# Transformed spin operator and charge-fluctuation reduction of the ordered moment

## Premises and conventions

The half-filled Hubbard model on a simple cubic lattice is

$$H=H_U+T,\qquad H_U=U\hat D,\qquad \hat D=\sum_i n_{i\uparrow}n_{i\downarrow},\qquad T=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right),$$

with $U>0$ and each bond counted once. The lattice has $N$ sites, $N$ electrons, periodic boundaries and even side lengths of at least 4 sites. Each site has $z=6$ neighbours. Spins are in units of $\hbar$, and the lattice constant is 1. All results are formal power series in $t/U$.

$P$ projects onto the states with one electron on every site ($\hat D=0$). An anti-Hermitian generator $A$ makes $e^{A}He^{-A}$ commute with $\hat D$ order by order. By convention $A$ has no part that conserves $\hat D$. A dressed state is $|\psi\rangle=e^{-A}|\phi\rangle$ with $P|\phi\rangle=|\phi\rangle$ and $\langle\phi|\phi\rangle=1$. Expectation values of an operator $O$ then obey

$$\langle\psi|O|\psi\rangle=\langle\phi|\,P\tilde OP\,|\phi\rangle,\qquad \tilde O=e^{A}Oe^{-A}.$$

Further definitions are

$$\mathbf S_{\mathbf q}=\frac1{\sqrt N}\sum_i e^{-i\mathbf q\cdot\mathbf r_i}\mathbf S_i,\qquad \gamma_{\mathbf q}=\tfrac13(\cos q_x+\cos q_y+\cos q_z),\qquad \lambda=\frac{zt^2}{U^2}.$$

## Statement

**1. Spin operator.** With $j$ running over the neighbours of $i$,

$$P\tilde{\mathbf S}_iP=P\Big[\mathbf S_i-\frac{t^2}{U^2}\sum_{j}(\mathbf S_i-\mathbf S_j)\Big]P+O(t^4/U^4).$$

**2. Fourier components.** Through order $t^2/U^2$,

$$P\tilde{\mathbf S}_{\mathbf q}P=F_{\mathbf q}\,P\mathbf S_{\mathbf q}P,\qquad F_{\mathbf q}=1-\lambda(1-\gamma_{\mathbf q}).$$

The total spin is unchanged, since $F_0=1$. The staggered magnetisation, at $\mathbf Q=(\pi,\pi,\pi)$, is multiplied by $F_{\mathbf Q}=1-2zt^2/U^2$.

**3. Structure factor.** Let $S_\phi(\mathbf q)=\langle\phi|\mathbf S_{-\mathbf q}\cdot\mathbf S_{\mathbf q}|\phi\rangle$. The part of the structure factor of $\psi$ whose intermediate states lie in the dressed spin manifold is

$$S_{\rm spin}(\mathbf q)=F_{\mathbf q}^2\,S_\phi(\mathbf q)=\left[1-2\lambda(1-\gamma_{\mathbf q})\right]S_\phi(\mathbf q)+O(t^4/U^4).$$

The equal-time structure factor also contains intermediate states with a doubly occupied site. If the average of $\langle\phi|\mathbf S_i\cdot\mathbf S_j|\phi\rangle$ over the bonds of each of the three directions has the same value $C$, then through order $t^2/U^2$

$$S_\psi(\mathbf q)=S_{\rm spin}(\mathbf q)+\lambda(1-\gamma_{\mathbf q})\left(\tfrac34+C\right).$$

## Proof

### The generator

A single hop changes $\hat D$ by $m=1$, 0 or $-1$. Accordingly $T=T_1+T_0+T_{-1}$, with $[H_U,T_m]=mUT_m$ and $T_1^\dagger=T_{-1}$. Write $A=A_1+A_2+\dots$, where $A_n$ is of order $(t/U)^n$. The first-order terms that change $\hat D$ cancel if $[A_1,H_U]=-(T_1+T_{-1})$, which is solved by

$$A_1=\frac1U(T_1-T_{-1}).$$

At each later order, the terms left over that change $\hat D$ by $m\ne0$, called $X_m$, are removed by adding $X_m/(mU)$ to the generator, because $[X_m,H_U]=-mUX_m$. Thus every $A_n$ changes $\hat D$, as the convention requires.

Odd orders drop out of the projected spin operators. Let $\Gamma=(-1)^{N_B}$, where $N_B$ counts the electrons on one of the two sublattices. Each hop changes $N_B$ by one, so $\Gamma T\Gamma^{-1}=-T$. Since $A_n$ is a sum of products of $n$ hopping operators, $\Gamma A_n\Gamma^{-1}=(-1)^nA_n$. The spin operators commute with $\Gamma$, and on the space of $P$ the operator $\Gamma$ is a constant. A projected term of odd order therefore equals its own negative and vanishes.

### The second-order formula

Let $O$ be built from spin operators, so that it commutes with $\hat D$ and $P$. Then

$$\tilde O=O+[A_1,O]+[A_2,O]+\tfrac12[A_1,[A_1,O]]+\dots$$

The two single commutators change $\hat D$ and vanish between two projectors $P$. No hop can lower $\hat D$ from zero, and every hop from a state with one electron per site creates a doubly occupied site. Hence $T_{-1}P=T_0P=0$, and

$$A_1P=\frac1UT_1P,\qquad PA_1=-\frac1UPT_{-1}.$$

Expanding the double commutator as $A_1A_1O-2A_1OA_1+OA_1A_1$ gives

$$P\tilde OP=POP-\frac1{2U^2}P\Big(T_{-1}T_1O+OT_{-1}T_1-2T_{-1}OT_1\Big)P+O(t^4/U^4).\tag{1}$$

### Action of the hopping on one bond

Let $b=(ij)$, and let $T_{\pm1}^b$ be the parts of $T_{\pm1}$ on that bond. Define $|\sigma,\sigma'\rangle=c^\dagger_{i\sigma}c^\dagger_{j\sigma'}|0\rangle$ and $|d_k\rangle=c^\dagger_{k\uparrow}c^\dagger_{k\downarrow}|0\rangle$. Anticommuting the operators gives

$$T_1^b|\uparrow,\downarrow\rangle=-t(|d_i\rangle+|d_j\rangle),\qquad T_1^b|\downarrow,\uparrow\rangle=+t(|d_i\rangle+|d_j\rangle).$$

For parallel spins the Pauli principle gives zero. All three triplets are therefore annihilated, while the singlet $|s\rangle=(|\uparrow,\downarrow\rangle-|\downarrow,\uparrow\rangle)/\sqrt2$ goes to $-\sqrt2\,t(|d_i\rangle+|d_j\rangle)$, whose squared norm is $4t^2$. With the singlet projector $\Pi_{ij}=\tfrac14-\mathbf S_i\cdot\mathbf S_j$,

$$PT^b_{-1}T^b_1P=4t^2P\,\Pi_{ij}P.\tag{2}$$

After $T_1^b$ the two ends of $b$ hold one empty and one doubly occupied site. A single hop on another bond cannot restore both, so products from different bonds vanish between projectors. Therefore

$$PT_{-1}T_1P=4t^2\sum_{\langle ij\rangle}P\,\Pi_{ij}P.$$

### The spin operator

Put $O=S_i^a$ in (1). For a bond that does not contain $i$, $S_i^a$ commutes with both hopping operators and the three terms cancel. For a bond that contains $i$, site $i$ is empty or doubly occupied after $T_1^b$. Its spin is then zero, and the term $T_{-1}^bS_i^aT_1^b$ vanishes. With (2) there remains

$$P\tilde S_i^aP=P\Big[S_i^a-\frac{2t^2}{U^2}\sum_j\{\Pi_{ij},S_i^a\}\Big]P+O(t^4/U^4).$$

For spin one half, $\{S_i^a,S_i^b\}=\tfrac12\delta_{ab}$, where $a,b$ now denote Cartesian components. Hence

$$\{\Pi_{ij},S_i^a\}=\tfrac12S_i^a-\sum_bS_j^b\{S_i^b,S_i^a\}=\tfrac12(S_i^a-S_j^a).$$

Insertion proves statement 1.

### Fourier components and the ordered moment

Shifting the summation index by a neighbour vector $\boldsymbol\delta$ gives

$$\frac1{\sqrt N}\sum_i e^{-i\mathbf q\cdot\mathbf r_i}\sum_{\boldsymbol\delta}\mathbf S_{i+\boldsymbol\delta}=\sum_{\boldsymbol\delta}e^{i\mathbf q\cdot\boldsymbol\delta}\,\mathbf S_{\mathbf q}=z\gamma_{\mathbf q}\mathbf S_{\mathbf q}.$$

The correction to $\mathbf S_{\mathbf q}$ is therefore $-(t^2/U^2)(z-z\gamma_{\mathbf q})\mathbf S_{\mathbf q}$, which proves statement 2. At $\mathbf q=0$, $\gamma_0=1$ and the correction vanishes. At $\mathbf Q$, $\gamma_{\mathbf Q}=-1$ and both $\mathbf S_i$ and its neighbours contribute with the same sign, which produces the factor 2 in $F_{\mathbf Q}=1-2\lambda$.

This factor connects the moment of $\psi$ with that of its own spin state $\phi$. Formula (1) does not apply to $H$ itself, but the same expansion gives the Hamiltonian for $\phi$:

$$H_{\rm eff}=-\frac1UPT_{-1}T_1P+O(t^4/U^3)=\frac{4t^2}U\sum_{\langle ij\rangle}P\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right)P+O(t^4/U^3).$$

The leading coefficient follows because $H_U$ contributes $+PT_{-1}T_1P/U$ and $T$ contributes $-2PT_{-1}T_1P/U$. The next terms are smaller than the exchange by a factor of order $t^2/U^2$. They can change $\phi$, and with it the moment of $\phi$, at the same order as $F_{\mathbf Q}-1$. A complete second-order moment thus takes $\phi$ from $H_{\rm eff}$ with these terms included.

### The structure factor

The transform of a product is the product of the transforms. Inserting $P+(1-P)$ between the factors gives

$$S_\psi(\mathbf q)=\langle\phi|\tilde{\mathbf S}_{-\mathbf q}\cdot P\,\tilde{\mathbf S}_{\mathbf q}|\phi\rangle+\langle\phi|\tilde{\mathbf S}_{-\mathbf q}\cdot(1-P)\,\tilde{\mathbf S}_{\mathbf q}|\phi\rangle.$$

The first term has intermediate states in the dressed spin manifold. Statement 2 and $F_{-\mathbf q}=F_{\mathbf q}$ turn it into $F^2_{\mathbf q}S_\phi(\mathbf q)$.

In the second term each factor starts at first order. Write $\mathbf S_{\mathbf q}=\sum_if_i\mathbf S_i$ with $f_i=e^{-i\mathbf q\cdot\mathbf r_i}/\sqrt N$. Because the end sites of $b$ have no spin after $T_1^b$,

$$(1-P)[A_1,S^a_{\mathbf q}]P=\frac1U\sum_{b=(ij)}T_1^b\,(f_iS_i^a+f_jS_j^a)P.$$

$T_1^b$ acts on the singlet alone, and $\Pi_{ij}(S_i^a+S_j^a)=0$. The bracket may thus be replaced by $\tfrac12(f_i-f_j)(S_i^a-S_j^a)$. Multiplying by the Hermitian conjugate, using (2) and summing over $a$ gives

$$\frac{t^2}{U^2}\sum_{\langle ij\rangle}|f_i-f_j|^2\,\Big\langle\phi\Big|\sum_a(S_i^a-S_j^a)\Pi_{ij}(S_i^a-S_j^a)\Big|\phi\Big\rangle.$$

The three operators $S_i^a-S_j^a$ take the singlet to three orthonormal triplet states. The sum over $a$ is therefore the triplet projector $\tfrac34+\mathbf S_i\cdot\mathbf S_j$. Further, $|f_i-f_j|^2=2(1-\cos\mathbf q\cdot\boldsymbol\delta)/N$ for a bond along $\boldsymbol\delta$. There are $N$ bonds in each of three directions, and with the average $C$ in each direction the sum is

$$\frac{2t^2}{U^2}\,3(1-\gamma_{\mathbf q})\left(\tfrac34+C\right)=\lambda(1-\gamma_{\mathbf q})\left(\tfrac34+C\right).$$

This proves statement 3.

## Two independent checks

**Local moment.** On each site $\mathbf S_i^2=\tfrac34(n_i-2n_{i\uparrow}n_{i\downarrow})$. Formula (1) holds for $O=\hat D$ as well, because $\hat D$ conserves itself and commutes with $\Gamma$. With $\hat DP=0$ and $\hat DT_1P=T_1P$ it gives the double occupancy per site

$$d=\frac{1}{NU^2}\langle\phi|T_{-1}T_1|\phi\rangle=2\lambda\left(\tfrac14-C\right).$$

The average of $S_\psi(\mathbf q)$ over all $\mathbf q$ must equal $\tfrac34(1-2d)$. The averages of $S_\phi$ and $\gamma_{\mathbf q}S_\phi$ are $\tfrac34$ and $C$, and that of $\gamma_{\mathbf q}$ is zero. Statement 3 yields

$$\tfrac34-2\lambda\left(\tfrac34-C\right)+\lambda\left(\tfrac34+C\right)=\tfrac34-3\lambda\left(\tfrac14-C\right)=\tfrac34(1-2d).$$

**Two sites.** For a single bond, $z=1$. The singlet couples to $|d_+\rangle=(|d_i\rangle+|d_j\rangle)/\sqrt2$ with matrix element $-2t$, so its dressed form is $\cos\theta|s\rangle+\sin\theta|d_+\rangle$ with $\tan2\theta=4t/U$. The triplets are not dressed. The operator $S_i^z-S_j^z$ takes $|s\rangle$ to the triplet with $S^z=0$ and annihilates $|d_+\rangle$. Its matrix element is therefore reduced from 1 to

$$\cos\theta=1-\frac{2t^2}{U^2}+O(t^4/U^4),$$

in agreement with $1-2zt^2/U^2$ at $z=1$.

## Numerical illustration: simple cubic lattice at $U/t=$ 12

Here $\lambda=6t^2/U^2=$ 0.04167. As an assumed spin state take the Néel product state, with moment $\tfrac12$ on every site and $C=-\tfrac14$. Since different sites are uncorrelated apart from their mean moments, $S_\phi(\mathbf q)=\tfrac12$ for $\mathbf q\ne\mathbf Q$. Through order $t^2/U^2$ the model gives:

- **Staggered magnetisation:** the factor is $F_{\mathbf Q}=$ 0.9167, so the moment per site falls from $\tfrac12$ to 0.4583.
- **Double occupancy per site:** $d=$ 0.04167.
- **Structure factor at $\mathbf q=(\pi,0,0)$:** here $\gamma_{\mathbf q}=\tfrac13$. The spin-manifold part is 0.4722, the part with a doubly occupied intermediate site is 0.01389, and their sum is 0.4861.

The plot below shows the structure factor of the dressed Néel state through order $t^2/U^2$ along $\mathbf q=(q_x,0,0)$, at $U/t=$ 12. The spin-manifold part falls increasingly below $S_\phi=\tfrac12$ as $q_x$ grows from 0 to $\pi$. The intermediate states with a doubly occupied site restore half of this loss at every $q_x$.

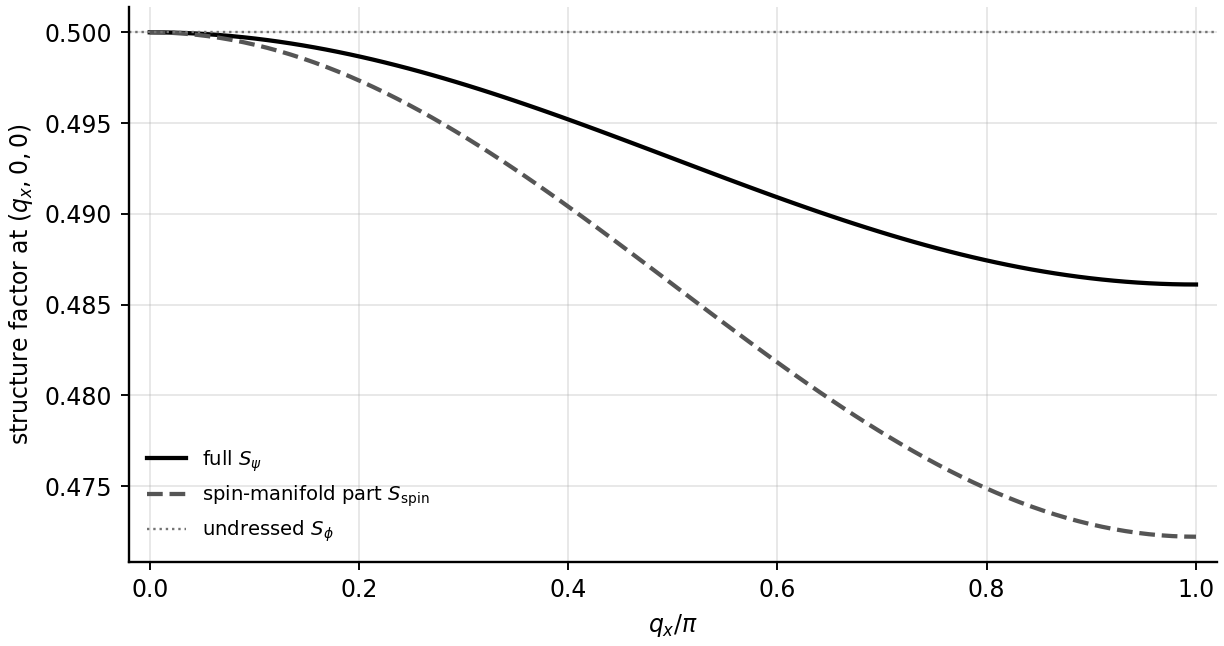

